Critical tube length for carbon to improve a metal composite

A metallic carbon tube in a metal line replaces some of the metal. It lowers the resistivity of the line if and only if its end-to-end resistance is smaller than that of the metal it replaces. For a tube of length L that takes up the cross-section A in a metal of resistivity ρ_m, the condition is

1/L < 4e²ρ_m/(hA) − 1/λ,

where λ is the backscattering mean free path in the tube, e the elementary charge and h the Planck constant. If λ ≤ hA/(4e²ρ_m), no length satisfies it. The derivation finds the resistance of one tube, then encloses the resistivity of the composite between two bounds, and reads the condition off the bounds.

1. Premises and conventions

Line. The line is straight, with cross-section S and length X along the z axis. Its two end planes are electrodes at the potentials V (at z = 0) and 0 (at z = X). No current leaves through its outer side walls.

Metal. The metal obeys the local Ohm law j = −∇φ/ρ_m. Here j is the current density and φ is the electrochemical potential of the electrons divided by −e. The resistivity ρ_m has the same uniform value with and without tubes.

Tubes. There are N identical tubes parallel to z. Each removes from the metal a straight cylinder of cross-section A and length L. A includes any space around the carbon that the metal can't enter. The tubes don't touch one another and end inside the metal; their positions are otherwise free.

Contacts. No current passes through the side wall of a tube. Each flat end face is an equipotential of area A, joined to the metal without added resistance. Every electron that reaches an end from inside the tube leaves through it.

Transport in a tube. At all energies that contribute to the current, a tube has two subbands with two spin directions each, hence four modes in each direction. Scattering is elastic, and phases average out, so that probabilities add. While an electron travels a distance dx, its direction is reversed with probability dx/λ, with the same λ for all modes and contributing energies. Both ends of a tube have the same temperature.

The volume fraction of the tubes is f = NAL/(SX), with 0 < f < 1. The effective resistivity of the line is ρ_eff = R_line S/X, where R_line = V/I and I is the total current.

2. Transmission through one tube

Let a unit flux of electrons enter the tube at x = 0 and none at x = L. Let p(x) be the flux moving towards larger x and q(x) the flux moving back. Over a distance dx, the forward flux loses p dx/λ by reversal and gains q dx/λ. The backward flux obeys the same balance along its own direction of travel, which is −x. Therefore

dp/dx = −(p − q)/λ,
dq/dx = −(p − q)/λ.

Subtracting the two equations shows that p − q is a constant. Call it T. It is the net flux, and because q(L) = 0 it equals p(L), the transmitted fraction.

The first equation now gives p(x) = 1 − Tx/λ. At x = L this reads T = 1 − TL/λ, so

T = 1/(1 + L/λ).   (1)

3. Resistance of one tube

In one mode, the number of states per unit length in an interval dk is dk/(2π). The electrons in them move at the speed (1/ħ) dE/dk. The product is dE/(2πħ) = dE/h: a fully occupied mode carries 1/h electrons per unit time and unit energy, whatever the shape of its band.

Let the two end faces have electrochemical energies μ₁ and μ₂ with μ₁ − μ₂ = eU, so that U is the voltage across the tube. With the Fermi function F(E − μ) as the occupation of the electrons that each face injects, the four modes carry the current

i = (4e/h) T ∫ [F(E − μ₁) − F(E − μ₂)] dE.

The two Fermi functions have the same shape and are shifted by μ₁ − μ₂ along the energy axis. They run from 1 to 0, so the area between them is μ₁ − μ₂ = eU. Hence i = (4e²/h) T U, and with (1) the resistance R = U/i is

R = (h/4e²)(1 + L/λ).   (2)

The first term remains when scattering vanishes. It belongs to the two contacts together and doesn't depend on L.

A piece of metal with the tube's outer dimensions and the resistance R would have the resistivity

ρ_t = RA/L = (hA/4e²)(1/L + 1/λ).   (3)

This is the end-to-end resistivity of the tube. It falls as L grows, because the contact term is spread over a greater length.

4. Two minimum principles for the line

The current in the metal may bend towards the tube ends or away from them, so the tubes can't simply be added in parallel to the metal. Two minimum principles deal with this without solving for the field.

Let φ and j be the true potential and current density. Let i_k be the current in tube k and U_k = R i_k the potential of its upstream face minus that of its downstream face. All volume integrals below run over the metal.

Power. The dissipated power is

W = ∫ ρ_m j² dv + Σ R i_k² = −∫ j·∇φ dv + Σ U_k i_k.

Since ∇·j = 0, the divergence theorem turns ∫ j·∇φ dv into a surface integral of φ times the current that leaves the metal. The electrodes contribute −VI. Tube k contributes +U_k i_k, because i_k leaves the metal at the upstream face and returns to it at the downstream face. The side walls contribute nothing. The tube terms cancel in W, which leaves

W = VI = V²/R_line = R_line I².   (4)

Potential principle. Take a trial potential φ + η that keeps the electrode values and is constant on each end face. Then η = 0 on the electrodes. Let Δη_k be the upstream value of η minus the downstream value at tube k. The trial power is

∫ |∇(φ + η)|²/ρ_m dv + Σ (U_k + Δη_k)²/R
= W + 2[−∫ j·∇η dv + Σ i_k Δη_k] + (a sum of squares).

By the same surface integral, ∫ j·∇η dv = Σ i_k Δη_k, so the bracket vanishes. The trial power is never below W = V²/R_line.

Current principle. Take a trial flow j + δj with tube currents i_k + δi_k. It has the same total current I, zero divergence in the metal and no flow through side walls, and the current entering each end face equals the tube current. Its power is

∫ ρ_m |j + δj|² dv + Σ R (i_k + δi_k)²
= W + 2[−∫ ∇φ·δj dv + Σ U_k δi_k] + (a sum of squares).

The electrodes contribute nothing to ∫ ∇φ·δj dv, because each has one potential and the total current is unchanged. The end faces contribute Σ U_k δi_k. The bracket vanishes again, and the trial power is never below W = R_line I².

5. Bounds on the effective resistivity

The uniform field and the uniform flow serve as trial functions. The volume of metal is SX − NAL = SX(1 − f).

Uniform field. Take the trial potential V(1 − z/X). It is constant on each end face, because the faces are perpendicular to z. Its gradient has the magnitude V/X, and the voltage across each tube is VL/X. The potential principle gives

V²/R_line ≤ (V/X)² [SX(1 − f)/ρ_m + NL²/R].

By (3), L/R = A/ρ_t, so NL²/R = NAL/ρ_t = SXf/ρ_t. Dividing by V² and multiplying by X/S yields

1/ρ_eff ≤ (1 − f)/ρ_m + f/ρ_t.   (5)

Uniform flow. Take the trial current density I/S along z everywhere in the metal and the current IA/S in each tube. This flow is parallel to all side walls and is conserved at the end faces. The current principle gives

R_line I² ≤ (I/S)² [ρ_m SX(1 − f) + NA²R].

By (3), AR = Lρ_t, so NA²R = NALρ_t = SXfρ_t. Dividing by I² and multiplying by S/X yields

ρ_eff ≤ (1 − f)ρ_m + fρ_t.   (6)

The bounds hold for every arrangement of the tubes that meets the premises.

6. The condition on the length

If ρ_t < ρ_m, the right side of (6) is smaller than ρ_m, so ρ_eff < ρ_m and the tubes help.

If ρ_t ≥ ρ_m, the right side of (5) is at most 1/ρ_m, so ρ_eff ≥ ρ_m and the tubes don't help.

The tubes therefore lower the resistivity if and only if ρ_t < ρ_m. Inserting (3),

(hA/4e²)(1/L + 1/λ) < ρ_m.

Multiplication by the positive quantity 4e²/(hA) gives

1/L < 4e²ρ_m/(hA) − 1/λ.   (7)

Define the threshold mean free path

λ₀ = hA/(4e²ρ_m).   (8)

The unit of h/e² is the ohm, so λ₀ has the unit Ω m²/(Ω m) = m, as a length must. Condition (7) becomes 1/L < 1/λ₀ − 1/λ, and there are two cases.

Case λ ≤ λ₀. The right side is zero or negative, while 1/L is positive. No length helps.

Case λ > λ₀. The right side is positive, and taking reciprocals reverses the inequality:

L > L_c = λλ₀/(λ − λ₀).   (9)

Since L_c = λ₀/(1 − λ₀/λ), the critical length exceeds λ₀ for every finite λ and tends to λ₀ as λ → ∞. Even a tube without scattering must be longer than λ₀ to repay its contact resistance. A larger area per tube raises λ₀ in proportion, and a more resistive metal lowers it in proportion.

The volume fraction f doesn't appear in (9). It doesn't affect the sign of the change. At ρ_t = ρ_m both bounds equal ρ_m, and both have the slope f as functions of ρ_t. The effective resistivity lies between them, so its slope there is also f, for every arrangement.

7. Illustration: 1 nm tubes in a narrow copper line

The copper in the line has the resistivity ρ_m = 100 Ω nm, which is 10 µΩ cm, since 1 µΩ cm = 10 Ω nm. Each tube removes a cylinder of diameter d = 1 nm from the copper. The mean free path is an assumed λ = 1000 nm. The results are those of this model line.

Area per tube: A = πd²/4 = 0.785 nm².

Contact term: h/(4e²) = 6453 Ω.

Threshold mean free path from (8): λ₀ = 50.7 nm.

The assumed λ exceeds λ₀, so a critical length exists. From (9),

L_c = 53.4 nm.

Two assumed lengths, one on each side of L_c, show the change of sign. The assumed volume fraction is f = 0.2. The range of ρ_eff follows from (5) and (6).

L = 1000 nm: ρ_t = 10.1 Ω nm, and ρ_eff lies between 36.1 and 82.0 Ω nm. The whole range is below ρ_m.

L = 40 nm: ρ_t = 132 Ω nm, and ρ_eff lies between 105 and 106 Ω nm. The whole range is above ρ_m.

For tubes with a shorter assumed mean free path of 40 nm, which is below λ₀, equation (3) gives ρ_t → hA/(4e²λ) = 127 Ω nm as L → ∞. This limit is still above ρ_m, and every finite length gives a larger ρ_t, so these tubes raise the resistivity of the line at any length.

At what length, if any, does a tube become less resistive than the copper it replaces? The plot shows ρ_t from (3) against L for the mean free paths 1000 nm and 40 nm, with d = 1 nm and ρ_m = 100 Ω nm held fixed. The curve for the longer mean free path passes below ρ_m at L_c = 53.4 nm, while the curve for the shorter one levels off above ρ_m and never crosses it.

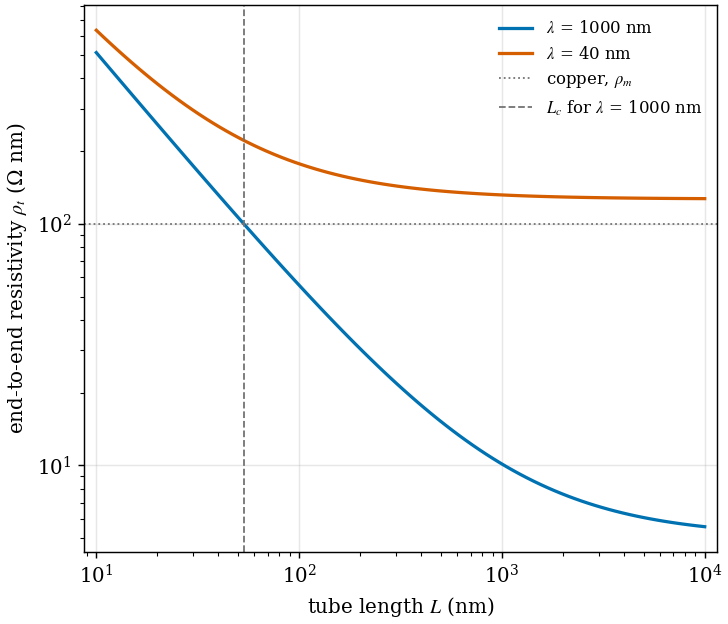

